Inferring the local electronic loss from planar-channel stopping

The local-loss model

An ion moving parallel to a family of crystal planes meets no atom at an impact parameter smaller than its distance from the nearest plane. Its electronic stopping therefore carries information on how the loss in a single collision depends on the impact parameter b.

We adopt four premises. The ion moves on a straight line at constant speed. The atoms are at rest on their lattice sites. The electronic losses to different atoms add, and are counted as positive. The loss to one atom has the Oen–Robinson form

Q(b) = s (k²/2π) exp(−kb).  (1)

The integral of 2πb Q(b) over b from 0 to ∞ equals s, so s is the electronic stopping cross section. In a random arrangement of atoms with number density N, the loss per unit path length is the random stopping S₀ = Ns. At a given ion energy the model has two parameters, S₀ and the decay constant k.

Stopping between planes

Let the planes be equivalent and lie at y = jd, with j any integer, so that each holds Nd atoms per unit area. The path runs parallel to them at height y, and its signed distance from plane j is y_j = y − jd. We average over the sideways position of the path, which makes each plane a uniform sheet.

Let x be the coordinate in a plane at right angles to the path. Per unit path length, a strip of width dx contains Nd dx atoms, all at b = √(x² + y_j²). The substitution x = |y_j| sinh t gives

∫ exp(−kb) dx = 2|y_j| ∫₀^∞ cosh t exp(−k|y_j| cosh t) dt = 2|y_j| K₁(k|y_j|),

where x runs over the whole line and K_n is the modified Bessel function of the second kind. Multiplying by Nd s k²/2π and adding the planes gives the stopping S(y):

S(y)/S₀ = (k²d/π) Σ_j |y_j| K₁(k|y_j|).  (2)

When (2) is integrated over one spacing, the terms join into the integral of a single term over all y. With u = k|y_j|, the mean across the channel is

(1/d) ∫₀^d [S(y)/S₀] dy = (2/π) ∫₀^∞ u K₁(u) du = 1.  (3)

Thus S₀ fixes the mean stopping, and the dimensionless number κ = kd fixes its distribution across the channel.

The function (2) is even and has period d. Its Fourier coefficient at wave number G = 2πn/d is the two-dimensional transform of Q/s, which in terms of the Bessel function J₀ is

k² ∫₀^∞ b exp(−kb) J₀(Gb) db = (1 + G²/k²)^(−3/2).

An equivalent form of (2) is therefore

S(y)/S₀ = 1 + 2 Σ_{n≥1} cos(2πny/d) [1 + (2πn/κ)²]^(−3/2).  (4)

Midway between two planes, at y = d/2, each of the distances (j + 1/2)d with j ≥ 0 occurs twice. We call the stopping ratio on this path g(κ):

g(κ) = (2κ/π) Σ_{j≥0} u_j K₁(u_j),  u_j = (j + 1/2)κ.  (5)

At y = d/4 the distances are d/4, 3d/4, 5d/4 and so on, each occurring once. Equation (2) then reduces to (5) with κ halved, so that S(d/4)/S₀ = g(κ/2).

The data

Phosphorus ions (Z₁ = 15) of energy 200 keV move parallel to the (110) planes of silicon (Z₂ = 14). The target is represented by a model crystal of diamond structure with an assumed cube edge a_L = 0.54 nm. Its density is N = 8/a_L³ = 50.8 nm⁻³, and its (110) planes are equally spaced at d = a_L/(2√2) = 0.191 nm.

The following values were made for this exercise and rounded to whole eV/nm. They stand for the output of a calculation that moves the ion at constant speed along prescribed straight lines and records the electronic loss per unit length.

Random paths:  S_r = 394 eV/nm
A quarter spacing from a plane:  S_q = 357 eV/nm
Midway between planes:  S_m = 245 eV/nm

Each value has a relative standard uncertainty ε = 2 %, and the three errors are independent. Errors are propagated to first order, so ε is also the standard deviation of the logarithm of each value.

The problem is to find S₀ and k with their uncertainties, and to decide whether the single exponential (1) accounts for all three values. The decay constant is also to be expressed as the pure number ka, where by convention a is the Firsov screening length. With a₀ the Bohr radius,

a = (1/2)(3π/4)^(2/3) a₀ (√Z₁ + √Z₂)^(−2/3) = 0.0121 nm.

Existence and uniqueness of the solution

The ratio of the mid-channel value to the random value eliminates S₀ and leaves one equation for κ:

g(κ) = S_m/S_r.  (6)

To count its solutions, put y = d/2 in (4) and use the gamma-function integral

(1 + z²)^(−3/2) = (2/√π) ∫₀^∞ √w exp[−w(1 + z²)] dw

with z = 2πn/κ. The series converges absolutely, so sum and integral may be exchanged:

g(κ) = (2/√π) ∫₀^∞ √w exp(−w) θ(p) dw,  p = exp(−4π²w/κ²).  (7)

Here θ(p) = 1 + 2 Σ_{n≥1} (−1)ⁿ p^(n²), and Jacobi's triple product, valid for 0 ≤ p < 1, turns this series into

θ(p) = Π_{n≥1} (1 − p^(2n)) (1 − p^(2n−1))².

Every factor is positive and decreases as p grows, so θ falls from 1 at p = 0 to 0 as p → 1. At fixed w, p grows with κ. The weight multiplying θ in (7) is positive and has unit integral. Hence g decreases strictly, from 1 as κ → 0 to 0 as κ → ∞. Equation (6) has one solution if 0 < S_m/S_r < 1, and none otherwise.

The data give S_m/S_r = 0.622. Solving (6) with the sum (5) yields the first estimate

κ₁ = 4.80,  k₁ = κ₁/d = 25.2 nm⁻¹,

together with S₀ = S_r. The two nearest planes supply 98.7 % of the sum at this value of κ.

How the errors carry through

Define the sensitivity η(κ) = −d ln g/d ln κ. Differentiating (5) with the identity (uK₁)′ = −uK₀ gives

η(κ) = [Σ u_j² K₀(u_j)] / [Σ u_j K₁(u_j)] − 1.  (8)

The three paths have the sensitivities η_r = 0, η_q = η(κ₁/2) = 0.227 and η_m = η(κ₁) = 1.08. Small changes of the parameters alter the stopping on path i by

δ ln S_i = δ ln S₀ − η_i δ ln κ.  (9)

Subtracting this relation for the mid-channel path from that for the random path gives

δ ln κ = (δ ln S_r − δ ln S_m)/η_m.  (10)

The two errors are independent, so κ₁ has the relative standard uncertainty √2 ε/η_m = 2.6 %.

The factor 1/η measures the conditioning of the inversion. For small κ the nth term of (4) at y = d/2 tends to (−1)ⁿ(κ/2πn)³. The sum of (−1)ⁿ/n³ is −3ζ(3)/4, with ζ the Riemann zeta function, so to leading order

g ≈ 1 − 3ζ(3)κ³/(16π³),  η ≈ 9ζ(3)κ³/(16π³).

The amplification of errors thus grows as κ⁻³ when the range 1/k of the loss becomes long compared with the spacing. The quarter-spacing path probes g at half the argument of the mid-channel path. Used in place of S_m, it would give κ a relative uncertainty of √2 ε/η_q = 12 %, more than four times as large.

Testing the model with the third value

The first estimate predicts S_r g(κ₁/2) = 362 eV/nm at a quarter spacing. The logarithmic discrepancy between the datum and this prediction is

Δ = ln S_q − ln S_r − ln g(κ₁/2) = −1.5 %.

The prediction contains the errors of both S_r and S_m. With λ = η_q/η_m = 0.211, equation (10) gives

δΔ = δ ln S_q − (1 − λ) δ ln S_r − λ δ ln S_m,

so that the standard deviation of Δ is

σ_Δ = ε √[1 + (1 − λ)² + λ²] = 2.6 %.  (11)

Since |Δ| is smaller than σ_Δ, the three values are consistent with a single exponential.

Using all three values

Write the improved parameters as S₀ = S_r exp(α) and κ = κ₁ exp(β). Let ρ_i be the logarithm of datum i divided by its value at the first estimate, so that ρ_r = ρ_m = 0 and ρ_q = Δ. By (9), to first order in α and β, the least-squares solution minimises

χ² = Σ_i (ρ_i − α + η_i β)²/ε².

This is the fit of a straight line to three points (η_i, ρ_i). Let η̄ and ρ̄ be the means over the three paths, and let V = Σ_i (η_i − η̄)². Setting both derivatives of χ² to zero gives

β = −Σ_i (η_i − η̄) ρ_i/V,  α = ρ̄ + η̄β.  (12)

Here η̄ = 0.434 and V = 0.644, which give α = −0.69 % and β = −0.47 %. The minimum is χ² = (Δ/σ_Δ)² = 0.32, for one degree of freedom.

To propagate the errors, hold the point of linearisation fixed and let each ρ_i fluctuate independently with variance ε². Then ρ̄ has variance ε²/3 and β has variance ε²/V. The two are uncorrelated, because the weights η_i − η̄ add to zero. It follows from (12) that

var(ln κ) = ε²/V,
var(ln S₀) = ε² (1/3 + η̄²/V),
cov(ln S₀, ln κ) = ε² η̄/V.  (13)

The relative uncertainties are 2.5 % for κ and 1.6 % for S₀, with a correlation coefficient of 0.68. The correlation is positive: by (9), a higher mean stopping is offset on the two channel paths by a faster decay.

The inferred parameters of the model are

S₀ = 391 ± 6 eV/nm,
s = S₀/N = 7.70 ± 0.12 eV nm²,
k = 25.0 ± 0.6 nm⁻¹,
ka = 0.303 ± 0.008.

With these parameters the stopping midway between the planes is the fraction g = 0.625 ± 0.017 of the random stopping, the relative uncertainty of g being η_m ε/√V. The Oen–Robinson prescription is defined by k = 0.3/a and gives g = 0.632 for the same crystal. Its coefficient lies within one standard uncertainty of the inferred ka.

The height y of the path runs from one plane to the next in the plot, which shows the stopping (4) for S₀ = 391 eV/nm and k = 25.0 nm⁻¹ together with the two channel data. The stopping peaks on the planes, falls to 245 eV/nm midway between them, and passes close to both data. Changing k by one fifth either way at fixed S₀ moves the curve much more at y = d/2 than at y = d/4, which is why the mid-channel value is the better measure of k.

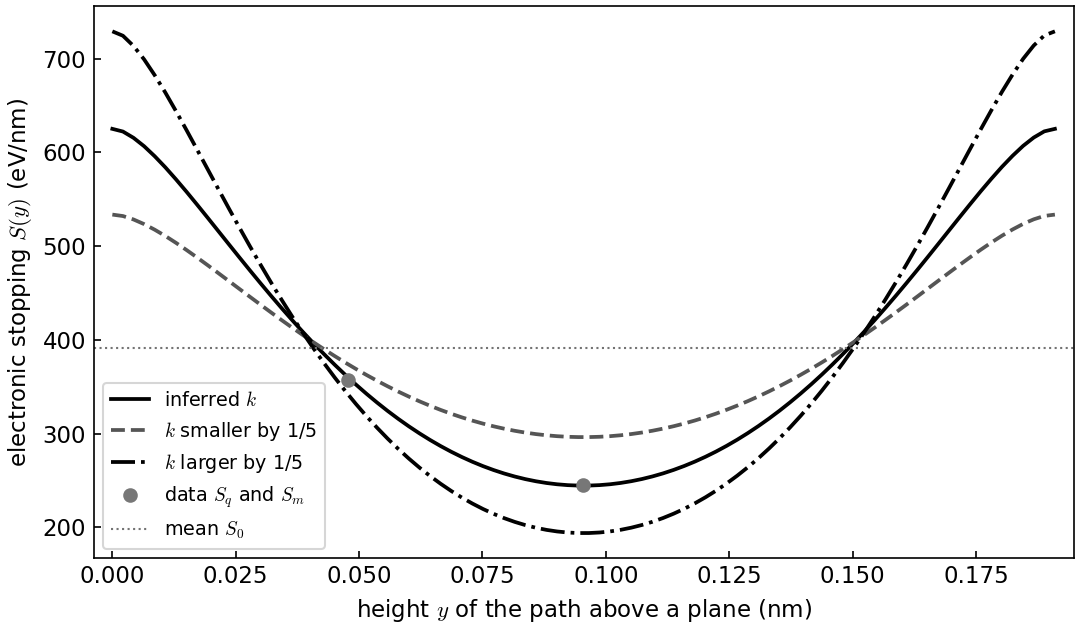

Systematic errors

A calibration factor common to all three data adds the same amount to each ρ_i. By (12) it leaves β unchanged, so it has no effect on k and passes in full into S₀ and s.

With the path positions specified as fractions of the spacing, κ and S₀ are obtained without using d. An error in the assumed cube edge then enters through k = κ/d and s = S₀/N, giving δ ln k = −δ ln a_L and δ ln s = 3 δ ln a_L.

Suppose next that the mid-channel path is displaced by a small distance h towards one plane. The arguments in (5) become u_j + kh on one side and u_j − kh on the other, and the terms linear in h cancel. Since (uK₁)″ = uK₁ − K₀, the change to second order is

δ ln S_m = (1/2)(kh)² [1 − Σ K₀(u_j) / Σ u_j K₁(u_j)].  (14)

At κ₁ the square bracket equals 0.654. A displacement h = 0.005 nm raises S_m by 0.52 %, and by (12) it changes ln k by −(η_m − η̄) δ ln S_m/V = −0.52 %. The decay constant is underestimated whichever way the path is displaced.

Uncertainty of the reconstructed loss

At fixed N and d, equation (1) gives δ ln Q(b) = δα + (2 − kb) δβ. Inserting α = ρ̄ + η̄β expresses this through the two uncorrelated quantities ρ̄ and β, so that

var[ln Q(b)] = ε² [1/3 + (2 + η̄ − kb)²/V].  (15)

The variance is least at b* = (2 + η̄)/k = 0.0972 nm. This is 0.509 d, close to the smallest impact parameter d/2 of the mid-channel path. There the reconstructed loss is Q(b*) = 67.4 eV, with a relative uncertainty of ε/√3 = 1.2 %. At b = 0 the same parameters give Q(0) = 768 eV with an uncertainty of 6.2 %, more than five times as large. Under the premises of straight paths, static uniform sheets and additive exponential losses, the three data therefore fix the single-collision loss best at about half a plane spacing from the atom.